# How much does electron–ion friction change ambipolar diffusion across a magnetic field?

**Question.** I am modelling an argon plasma at 10 mTorr in a long insulated tube with an axial field of 100 gauss. My notes give the radial ambipolar diffusion coefficient as

$$D_{a\perp}=\frac{D_a}{1+\mu_e\mu_i B^2},$$

where $\mu_e$, $\mu_i$ and $D_a$ are the values without the field. The derivation lets electrons and ions collide with the neutral gas, but not with each other. Where exactly does that enter? If I put electron–ion collisions back, what is the first correction, and does it matter in my tube?

---

**Answer.** The assumption enters when each species gets its own cross-field mobility. Electron–ion friction then drops out of the azimuthal force balance, where it would slow the relative drift that brakes the radial flow. Restoring it raises $D_{a\perp}$. In a model of your tube with an assumed on-axis density of 10¹¹ cm⁻³ and an assumed electron temperature of 3 eV, the rise on the axis is 1.8 %. The other model parameters are listed with the numbers below.

## Premises and notation

Take singly charged ions, $n_e=n_i=n$, uniform temperatures $T_e,T_i$ in energy units, neutrals at rest and negligible inertia. These are premises of the model. The plasma is steady, axisymmetric and uniform along the tube, with $\mathbf B=B\hat{\mathbf z}$, and $e>0$ is the elementary charge.

Charge conservation makes $rJ_r$ independent of $r$. Since $J_r$ is finite on the axis, $J_r=0$ everywhere, so both species share one radial velocity $u$. Steady fields and axisymmetry also give $E_\theta=0$.

Write the friction coefficients against the gas as

$$\alpha_e=m\nu_e,\qquad \alpha_i=M\nu_i,$$

where $m,M$ are the electron and ion masses and $\nu_e,\nu_i$ are constant momentum-transfer frequencies. Then $\mu_{e,i}=e/\alpha_{e,i}$, $D_{e,i}=T_{e,i}/\alpha_{e,i}$, and

$$D_a=\frac{\mu_iD_e+\mu_eD_i}{\mu_i+\mu_e}=\frac{T_e+T_i}{\alpha_e+\alpha_i},\qquad \beta\equiv\mu_e\mu_iB^2=\frac{e^2B^2}{\alpha_e\alpha_i}.$$

## Where the assumption enters

If the drag on each species depends on its own velocity alone, its two momentum components can be solved without reference to the other species. That gives

$$\mu_{\perp}=\frac{\mu}{1+\mu^2B^2},\qquad D_\perp=\frac{D}{1+\mu^2B^2}$$

for electrons and ions separately. Eliminating $E_r$ between the two equal radial fluxes yields

$$D_{a\perp}=\frac{\mu_{i\perp}D_{e\perp}+\mu_{e\perp}D_{i\perp}}{\mu_{i\perp}+\mu_{e\perp}}.$$

The numerator is $(\mu_iD_e+\mu_eD_i)$ divided by $(1+\mu_e^2B^2)(1+\mu_i^2B^2)$. The denominator is $(\mu_i+\mu_e)(1+\mu_e\mu_iB^2)$ divided by the same product. Their ratio is your formula.

Electron–ion friction couples the two velocity vectors, so this separate solution is no longer available. Equal radial velocities remove the friction from the radial equations, but the azimuthal velocities differ, and there it survives.

## Putting the friction back

Let $\alpha_c=m\nu_{ei}$ be the electron–ion friction coefficient. The force per electron is $-\alpha_c(\mathbf v_e-\mathbf v_i)$, and the force per ion is its opposite. The radial equations are

$$0=-eE_r-eBv_{e\theta}-T_e\frac{n'}{n}-\alpha_eu,$$

$$0=eE_r+eBv_{i\theta}-T_i\frac{n'}{n}-\alpha_iu,$$

and the azimuthal equations are

$$0=eBu-\alpha_ev_{e\theta}-\alpha_c w,$$

$$0=-eBu-\alpha_iv_{i\theta}+\alpha_c w,$$

with $w=v_{e\theta}-v_{i\theta}$ and the prime denoting $d/dr$.

Solve each azimuthal equation for its velocity and subtract:

$$w=(eBu-\alpha_cw)\left(\frac1{\alpha_e}+\frac1{\alpha_i}\right).$$

Define the dimensionless friction parameter

$$s=\alpha_c\left(\frac1{\alpha_e}+\frac1{\alpha_i}\right)=\frac{\nu_{ei}}{\nu_e}+\frac{m\nu_{ei}}{M\nu_i}.$$

The relative drift is then

$$w=\frac{eBu}{1+s}\left(\frac1{\alpha_e}+\frac1{\alpha_i}\right).$$

Adding the radial equations removes $E_r$:

$$-(T_e+T_i)\frac{n'}{n}=(\alpha_e+\alpha_i)u+eBw
=(\alpha_e+\alpha_i)\,u\left[1+\frac{\beta}{1+s}\right].$$

Since $nu=-D_{a\perp}n'$,

$$\boxed{D_{a\perp}=\frac{D_a}{1+\dfrac{\mu_e\mu_iB^2}{1+s}}}$$

Setting $s=0$ recovers your formula. Let $D_0=D_a/(1+\beta)$ be that frictionless value. The relative increase is

$$\delta\equiv\frac{D_{a\perp}}{D_0}-1=\frac{s\beta}{1+\beta+s}
\;\approx\;\frac{s\beta}{1+\beta},$$

where the last form is the first correction in $s$.

The sign follows from the force balance. The magnetic braking term is $eBw$, and friction reduces $w$ at a given $u$. At $B=0$ there is no relative drift and the correction vanishes. As $s\to\infty$ the relative drift $w$ at a given $u$ vanishes, the magnetic braking disappears, and $D_{a\perp}\to D_a$.

## The electron–ion collision frequency

For ions much heavier than electrons, Rutherford scattering with a constant Coulomb logarithm $\ln\Lambda$ removes directed electron momentum at the rate

$$\nu(v)=\frac{A}{v^3},\qquad A=\frac{ne^4\ln\Lambda}{4\pi\varepsilon_0^2m^2},$$

where $v$ is the electron speed relative to the ions. Let the electrons have a Maxwellian distribution $f$, normalised to one, whose centre drifts at $\mathbf w$ relative to the ions. The mean friction force per electron is

$$-mA\int\frac{\mathbf v}{v^3}\,f(|\mathbf v-\mathbf w|)\,d^3v.$$

This integral has the form of the inverse-square field of a spherical charge cloud, taken at distance $w$ from its centre. By Gauss's law the part of the cloud within that distance contributes. For $w$ small compared with the electron thermal speed, the integral becomes $(4\pi/3)f(0)\,\mathbf w$. With $f(0)=(m/2\pi T_e)^{3/2}$,

$$\nu_{ei}=\frac{ne^4\ln\Lambda}{3\varepsilon_0^2\sqrt m\,(2\pi T_e)^{3/2}}.$$

So $s$ is proportional to $n$. The corrected diffusion coefficient depends on the local plasma density, whereas $D_0$ does not.

## Numbers for your tube

Your pressure and field are given, and the ion mass is 39.95 amu. The remaining inputs are assumed:

- gas temperature 300 K, with $T_i$ equal to it;
- electron–neutral momentum-transfer rate coefficient 10⁻⁷ cm³/s;
- ion–neutral momentum-transfer rate coefficient 6 × 10⁻¹⁰ cm³/s;
- $\ln\Lambda=$ 12, held constant.

The ideal-gas law gives a neutral density of 3.22 × 10¹⁴ cm⁻³. Multiplying by the rate coefficients gives $\nu_e=$ 3.22 × 10⁷ s⁻¹ and $\nu_i=$ 1.93 × 10⁵ s⁻¹. Hence

- $\mu_eB=$ 54.6 and $\mu_iB=$ 0.125;
- $\beta=$ 6.83;
- $D_a=$ 37.8 m²/s;
- $D_0=$ 4.820 m²/s.

At the assumed on-axis density of 10¹¹ cm⁻³, $\nu_{ei}=$ 6.71 × 10⁵ s⁻¹ and $s=$ 0.0209. The second term in $s$ is 0.0023 times the first, so the comparison that matters here is $\nu_{ei}$ against $\nu_e$. The boxed formula gives $D_{a\perp}=$ 4.907 m²/s on the axis.

## What this does to the loss from the tube

The density falls towards the wall, and the correction falls with it. The loss frequency therefore changes by less than the on-axis value of $\delta$ suggests.

Take ionisation proportional to $n$ and, as a model boundary condition, $n(R)=0$ at the tube radius $R$. To first order in $s$,

$$D(n)=D_0\left(1+\delta_0\frac{n}{n_0}\right),$$

where $n_0$ is the on-axis density and $\delta_0$ is the first-order correction there. The steady profile obeys

$$-\frac1r\left(rD(n)n'\right)'=\nu_Ln,$$

where $\nu_L$ is the loss frequency, equal to the ionisation frequency.

Without friction the profile is $\phi=J_0(j r/R)$, with $j$ the first zero of $J_0$, and the loss frequency is $\nu_0=D_0j^2/R^2$. Multiply the full equation by $r\phi$, integrate by parts and subtract the frictionless part. Putting $n=n_0\phi$ in the remaining first-order terms gives

$$(\nu_L-\nu_0)\int_0^R\phi^2r\,dr=D_0\delta_0\int_0^R\phi\,\phi'^2r\,dr.$$

Because $\phi\phi'=(\phi^2)'/2$, another integration by parts turns the right-hand integral into $(j^2/2R^2)\int_0^R\phi^3r\,dr$. Therefore

$$\frac{\nu_L}{\nu_0}-1=C\delta_0,\qquad
C=\frac{\int_0^R\phi^3r\,dr}{2\int_0^R\phi^2r\,dr}.$$

Since $0\le\phi\le1$, $C$ cannot exceed $1/2$. Its value is 0.362, independent of the tube radius.

The table varies the assumed on-axis density and keeps the other inputs fixed.

| On-axis density (cm⁻³) | $s$ | $\delta$, first order (%) | $\delta$, boxed formula (%) | Rise in loss frequency, first order (%) |
|---|---|---|---|---|
| 10¹⁰ | 0.00209 | 0.182 | 0.182 | 0.0659 |
| 10¹¹ | 0.0209 | 1.82 | 1.82 | 0.659 |
| 10¹² | 0.209 | 18.2 | 17.8 | 6.59 |

The first-order value of $\delta$ exceeds the boxed-formula value by the fraction $s/(1+\beta)$, which is 2.7 % in the last row.

To decide whether you need the correction, set a tolerance $\delta$ and solve the boxed result for $s$:

$$s=\frac{\delta(1+\beta)}{\beta-\delta}\qquad(\delta<\beta).$$

For a tolerance of 10 % in the on-axis diffusion coefficient, this model reaches the limit at 5.6 × 10¹¹ cm⁻³. Below that density your formula stays within the tolerance as far as electron–ion friction is concerned. Above it, use the boxed formula with the local $n$ in $\nu_{ei}$.

On-axis density is the varied quantity in this plot of $\delta$, with the pressure fixed at 10 mTorr, the field at 100 gauss, the electron temperature at 3 eV and the other inputs as listed above. The boxed formula crosses the 10 % tolerance at the marked density. Towards higher densities the first-order result increasingly overestimates the correction.

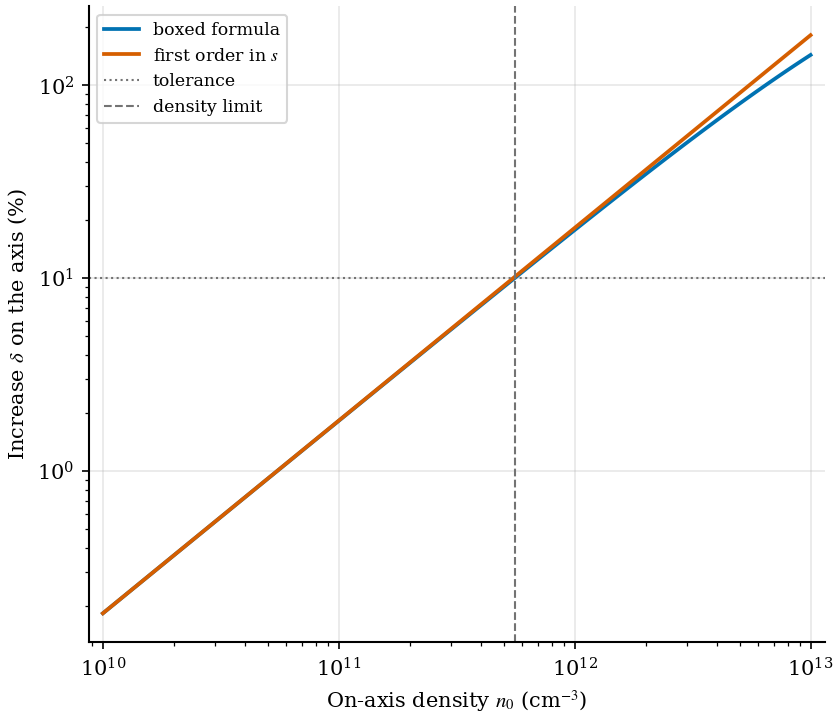

